Dear colleague,

You ask how the Franck–Condon factor of the OH A–X 0–0 band in your process plasma responds when one condition changes: the isotope, the displacement of the bond length, or the stiffness of the upper state. I will predict each response by reasoning and then calculate it for a model of the radical.

**Premises.** I take the Born–Oppenheimer separation, a transition moment independent of bond length, no rotation, and two harmonic potentials on an unbounded coordinate $x$. The lower state has angular frequency $\omega''$ and its minimum at $x=0$; the upper state has $\omega'$ and its minimum at $x=d$. The reduced mass is $\mu$, and $q(v',v'')=|\langle v'|v''\rangle|^2$. By completeness the factors $q(0,v'')$ sum to one. Spontaneous photon rates from $v'=0$ are proportional to $\nu^3q$, where $\nu$ is the band frequency, so ratios of $q$ follow from the emitted photon rates, each divided by its $\nu^3$.

**The overlap.** With $\alpha=\mu\omega/\hbar$, a vibrational ground state centred at zero is $(\alpha/\pi)^{1/4}e^{-\alpha x^2/2}$. Completing the square in the product of the two ground states gives

$$\psi_0'\psi_0''=\frac{(\alpha'\alpha'')^{1/4}}{\sqrt\pi}\exp\left[-\frac{\alpha'\alpha''d^2}{2(\alpha'+\alpha'')}-\frac{\alpha'+\alpha''}{2}(x-x_0)^2\right],\qquad x_0=\frac{\alpha'd}{\alpha'+\alpha''}.$$

Integrating and squaring yields

$$q(0,0)=\frac{2\sqrt{\omega'\omega''}}{\omega'+\omega''}\,e^{-G}=\sqrt{1-\varepsilon^2}\,e^{-G},\tag{1}$$

$$G=\frac{\mu\omega'\omega''d^2}{\hbar(\omega'+\omega'')},\qquad \varepsilon=\frac{\omega''-\omega'}{\omega'+\omega''}.$$

The prefactor is the penalty for unequal widths, and the exponential is the penalty for displacement. Since $\psi_1''=\sqrt{2\alpha''}\,x\,\psi_0''$ and the product above is centred at $x_0$, the 0–1 band follows:

$$\rho=\frac{q(0,1)}{q(0,0)}=2\alpha''x_0^2=G(1-\varepsilon).\tag{2}$$

I assume round model parameters: wavenumbers $\omega/2\pi c$ of 3700 cm⁻¹ for the lower state and 3200 cm⁻¹ for the upper, and a displacement of 0.04 Å. The masses of H, D and O are 1.0078, 2.0141 and 15.995 amu. The model then has $\varepsilon$ = 0.0725, $G$ = 0.0772, $q(0,0)$ = 0.9233 and $\rho$ = 0.0716.

**1. Replace H by D.** The potentials stay fixed, so both frequencies scale as $\mu^{-1/2}$ and $\varepsilon$ is unchanged. The wavefunctions narrow while their separation stays the same, so the overlap must fall. Both $G$ and $\rho$ scale as $\sqrt\mu$. The reduced mass nearly doubles, so I expect a fractional change in $q(0,0)$ of about $-(\sqrt2-1)G$. With the stated masses the scale factor is 1.374 in place of $\sqrt2$.

**2. Increase the displacement by a fraction $f$ of 10%.** The widths are unchanged and the centres move apart, so the overlap falls again. Because $G\propto d^2$, the first-order fractional change in $q(0,0)$ is $-2fG$, while $\rho$ grows by the factor $(1+f)^2$.

**3. Soften or stiffen the upper state by 10% in frequency.** Here two effects compete. Lowering $\omega'$ worsens the mismatch of widths, but the broader upper wavefunction bridges the displacement better. Put $r=\omega'/\omega''$, $u=\ln r$ and $b=\mu\omega''d^2/\hbar$, so that $G=br/(1+r)$. At fixed $b$, equation (1) gives

$$g_1=\frac{\partial\ln q(0,0)}{\partial u}=\frac{1-r^2-2br}{2(1+r)^2},\qquad g_2=\frac{\partial g_1}{\partial u}=-\frac{(1-\varepsilon^2)(1+b\varepsilon)}{4}.$$

The slope changes sign once, at the maximum $r_*=\sqrt{1+b^2}-b$. The model has $r_*$ = 0.847, just below its actual $r$ = 0.865. Stiffening moves away from this maximum, and the softening overshoots it by more than the present distance, so I expect a small loss in both directions. My estimate is $g_1\Delta u+g_2(\Delta u)^2/2$, with $\Delta u=\ln(1\pm f)$, $g_1$ = -0.00517 and $g_2$ = -0.252.

The ratio $\rho=2br^2/(1+r)^2$ has no such cancellation. Its logarithmic slope is $1+\varepsilon$, so it should follow $\omega'$ by about the same percentage.

**4. Remove the displacement.** The exponential penalty disappears, so $q(0,0)$ rises by a fraction of about $G$. Both wells now share a centre of symmetry, and parity forbids overlap of a ground state with odd levels.

To find where the remaining strength goes, write $\psi_n'=\psi_0'H_n(\sqrt{\alpha'}x)/\sqrt{2^nn!}$. Averaging the Hermite generating function $\exp(2\sqrt{\alpha'}xt-t^2)$ with the normalised weight $\psi_0'\psi_0''$ gives $e^{-\varepsilon t^2}$. The mean of $H_{2k}$ is therefore $(2k)!(-\varepsilon)^k/k!$, and

$$q(2k,0)=q(0,0)\,\frac{(2k)!}{4^k(k!)^2}\,\varepsilon^{2k}\qquad(d=0).\tag{3}$$

Exchanging the states reverses the sign of $\varepsilon$, so $q(0,2k)=q(2k,0)$. The 0–1 band vanishes, and the 0–2 band, with $q(0,2)$ = 0.00262, takes 99.6% of the strength outside the 0–0 band.

**The calculation.** The table compares my estimates with equations (1) and (2), evaluated for one change at a time.

| Change | Estimated change in $q(0,0)$ (%) | Calculated change (%) | New $q(0,0)$ | Change in $\rho$ (%) |
|---|---|---|---|---|
| H replaced by D | -3.20 | -2.84 | 0.8970 | +37.4 |
| $d$ larger by 10% | -1.54 | -1.61 | 0.9084 | +21.0 |
| $\omega'$ lower by 10% | -0.085 | -0.085 | 0.9225 | -10.9 |
| $\omega'$ higher by 10% | -0.164 | -0.163 | 0.9218 | +10.5 |
| $d=0$ | +7.72 | +8.03 | 0.9974 | band vanishes |

Every predicted sign is borne out. In this model, either frequency change moves $q(0,0)$ by less than a fifth of the effect of the same percentage increase in $d$, whereas $\rho$ responds to both.

The model sits almost on top of a broad maximum when $q(0,0)$ from equation (1) is plotted against $r$, with the lower potential fixed and $d$ = 0.04 Å, which is why a change in $\omega'$ does so little. Increasing $d$ by 10% or replacing H by D lowers the whole curve. Removing the displacement raises it and moves the maximum from $r_*$ = 0.847 to $r=1$, where the two wavefunctions coincide.

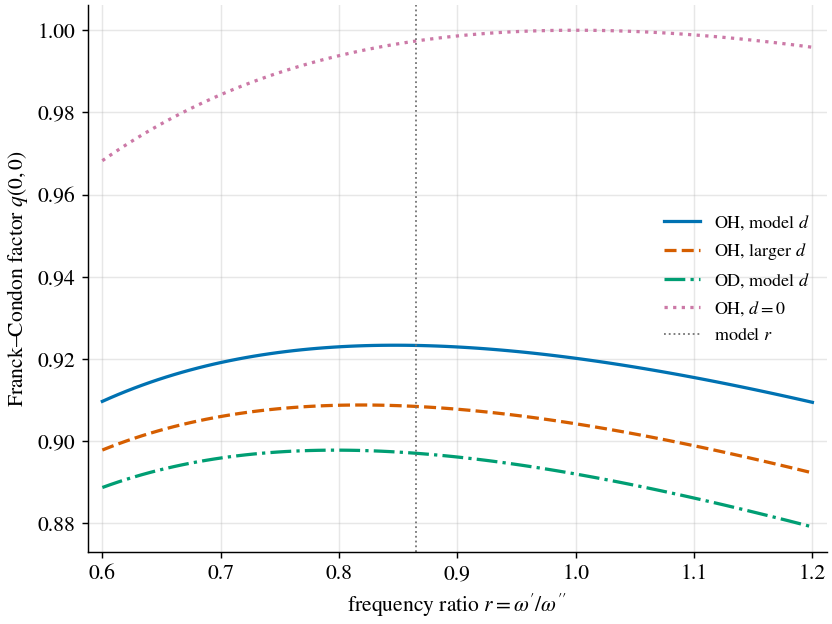

The isotope substitution gives you a test of the premises themselves. For any nonzero $d$, equation (2) gives $\rho_{\mathrm{OD}}/\rho_{\mathrm{OH}}=\sqrt{\mu_{\mathrm{OD}}/\mu_{\mathrm{OH}}}$ = 1.374, whatever frequencies and displacement I assume.